# When does light beat a repeated wire?

One bit stream can travel along a line of a low-swing copper bus or through an optical link driven by an InP laser. The wire pays for every stretch of length. The optical link pays a fixed price for conversion. A chain of identical one-capacitor stages turns this contrast into two break-even lengths.

## 1. One stage of wire

A stage has length $s$, one resistance $R$ and one capacitance $C$. $R$ combines the repeater's output resistance with that of the copper segment. $C$ combines the wire's capacitance with the next repeater's input capacitance. Neighbouring lines stay at fixed potential.

The premises are:

- The driver switches between 0 and a low supply voltage $V$.
- Each transition starts from a settled node, at 0 or $V$.
- A repeater switches when its input crosses $V/2$. It adds no delay of its own and draws no energy beyond the charging of $C$.
- Bits are independent, with 0 and 1 equally likely, and the node holds its level between transitions.

For a rising transition, $RC\,\dot v+v=V$ with $v(0)=0$ gives

$$v(t)=V\left(1-e^{-t/RC}\right),\qquad i(t)=\frac{V}{R}e^{-t/RC}.$$

**Predict:** does the stage delay depend on the swing $V$?

Setting $v=V/2$ cancels $V$ and leaves

$$T_1=RC\ln 2 .$$

A falling transition, $v=Ve^{-t/RC}$, reaches $V/2$ after the same time.

**Predict:** how much energy does the supply deliver in a rising transition, and how often does one occur?

The supply delivers

$$\int_0^\infty V\,i\,dt=CV^2 .$$

A falling transition discharges the node to ground and draws nothing from the supply. Of the four equally likely pairs (previous bit, present bit), one is a rise. The mean energy per bit is therefore

$$E_1=\tfrac14 CV^2 .$$

## 2. A chain of stages

$N$ stages span $L=Ns$. Their energies and delays add:

$$E_{\rm wire}=NE_1=eL,\qquad T_{\rm wire}=NT_1=dL,$$

$$e=\frac{CV^2}{4s},\qquad d=\frac{RC\ln2}{s}.$$

Here $e$ is energy per bit and length, and $d$ is delay per length.

Take a model line with assumed values $s=$ 1 mm, $R=$ 500 Ω, $C=$ 200 fF and $V=$ 0.3 V. Then $e=$ 4.50 fJ/mm and $d=$ 69.3 ps/mm.

## 3. The optical link

A one is a light pulse and a zero is darkness. The detector needs $n$ photons for a one. The efficiency $\eta$ is the light energy reaching the detector divided by the electrical energy drawn by the laser. It includes all optical losses and is taken as independent of $L$. The remaining electronics at both ends use $E_c$ per bit.

**Predict:** what factor does the equal mixture of ones and zeros put in front of the laser energy?

Half the bits need a pulse, so with photon energy $E_\gamma$

$$E_o=E_c+\frac{nE_\gamma}{2\eta}.$$

The model laser's photon energy is set equal to the InP band gap, 1.35 eV at 300 K (compiled value, Wing 2021). The assumed link parameters are $n=$ 10000, $\eta=$ 0.1 and $E_c=$ 50 fJ. They give $E_o=$ 60.8 fJ per bit.

The conversions at both ends take a fixed total time $T_o>0$. The pulse travels at the group velocity $c_0/n_g$, where $c_0$ is the vacuum light speed and $n_g$ is the guide's group index. Thus

$$T_{\rm opt}=T_o+\frac{n_g}{c_0}L .$$

The assumed values are $T_o=$ 200 ps and $n_g=$ 4, so the transit costs 13.3 ps/mm.

## 4. Find the crossings

**Predict:** which of the two break-even lengths contains the group index?

For energy, the optical link wins when $eL>E_o$:

$$L>L_E=\frac{E_o}{e}.$$

The guide's transit time does not enter. For delay, it wins when $dL>T_o+n_gL/c_0$, or

$$\left(d-\frac{n_g}{c_0}\right)L>T_o .$$

If the bracket is positive, division gives

$$L>L_T=\frac{T_o}{d-n_g/c_0}.$$

If the bracket is zero or negative, the left side cannot exceed the positive $T_o$ at any length. A delay break-even therefore exists only if $d>n_g/c_0$.

For the model, $L_E=$ 13.5 mm and $L_T=$ 3.57 mm. These lengths follow from the assumed parameters and belong to the model.

## 5. Compare the chain with the general statement

The formulas for $L_E$ and $L_T$ treat length as continuous, while the chain has whole stages.

**Predict:** if a break-even length falls inside a stage, which chain is the first to lose to light?

It is the next longer one. With $\lfloor x\rfloor$ the largest integer not above $x$, the first winning stage counts for light are

$$N_E=\left\lfloor \frac{L_E}{s}\right\rfloor+1,\qquad
N_T=\left\lfloor \frac{L_T}{s}\right\rfloor+1 .$$

The added 1 also covers a break-even exactly at a stage boundary, where the links tie. Here $N_T=$ 4 and $N_E=$ 14. The rows on either side of each crossing show the change of winner:

| $N$ | Wire energy (fJ) | Optical energy (fJ) | Wire delay (ps) | Optical delay (ps) |
|---|---|---|---|---|
| 3 | 13.5 | 60.8 | 208 | 240 |
| 4 | 18 | 60.8 | 277 | 253 |
| 13 | 58.5 | 60.8 | 901 | 373 |
| 14 | 63 | 60.8 | 970 | 387 |

At every whole $N$, the chain's energy and delay equal $eL$ and $dL$. The general inequalities therefore select the same winner as the stage-by-stage sums. In the model $L_T<L_E$, so between the two break-even lengths the optical link is faster but uses more energy per bit. Beyond the larger one, it wins on both counts.

## 6. Turn two knobs

**Predict:** halve the swing $V$ and leave everything else unchanged. What happens to each break-even length?

Since $e\propto V^2$, the energy break-even becomes four times as long, 54.1 mm. The delay per length contains no $V$, so $L_T$ stays the same. A lower swing defends the wire in energy but not in delay.

**Predict:** restore the swing and lower $R$ instead. Can the delay break-even disappear?

It disappears when $d\le n_g/c_0$, which means

$$R\le R_*=\frac{n_g s}{c_0 C\ln2}.$$

For the model, $R_*=$ 96.2 Ω. With an assumed lower resistance of 50 Ω, one wire stage takes 6.93 ps, while light needs 13.3 ps to cross the same length. Each added stage then increases the optical link's lag by 6.41 ps, on top of the initial lag $T_o$. The energy break-even remains at $L_E$, because $R$ does not enter $e$.

For which line lengths and stage resistances does light win in delay, in energy or in both? The curve gives the resistance at which the two delays tie, with $s=$ 1 mm, $C=$ 200 fF, $V=$ 0.3 V and the optical link kept as in the model; light is faster above the curve and uses less energy to the right of $L_E$. As $R$ falls from the model's 500 Ω towards $R_*$, the delay break-even moves from 3.57 mm to ever longer lines and passes $L_E$ on the way.

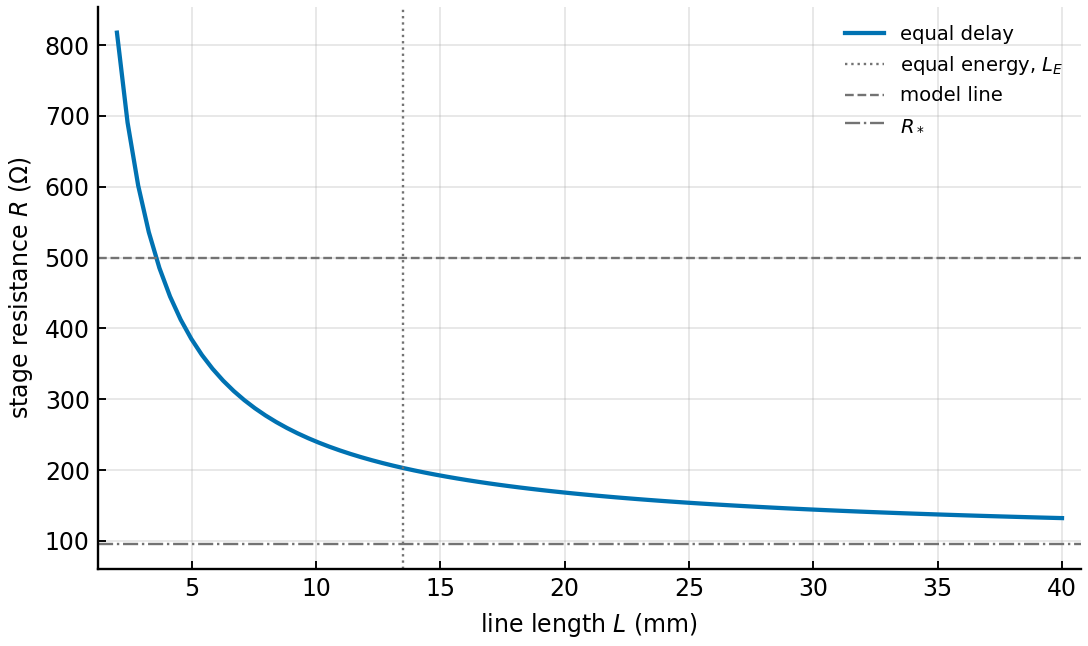

## 7. Check yourself

**Question:** the conversion delay $T_o$ is halved, with $d>n_g/c_0$. How do $L_T$ and the condition for its existence change?

**Answer:** $L_T$ is halved because it is proportional to $T_o$. The condition is unchanged because it compares only the two delays per length. Faster conversion moves an existing crossing closer, but it cannot create one while $T_o$ remains positive.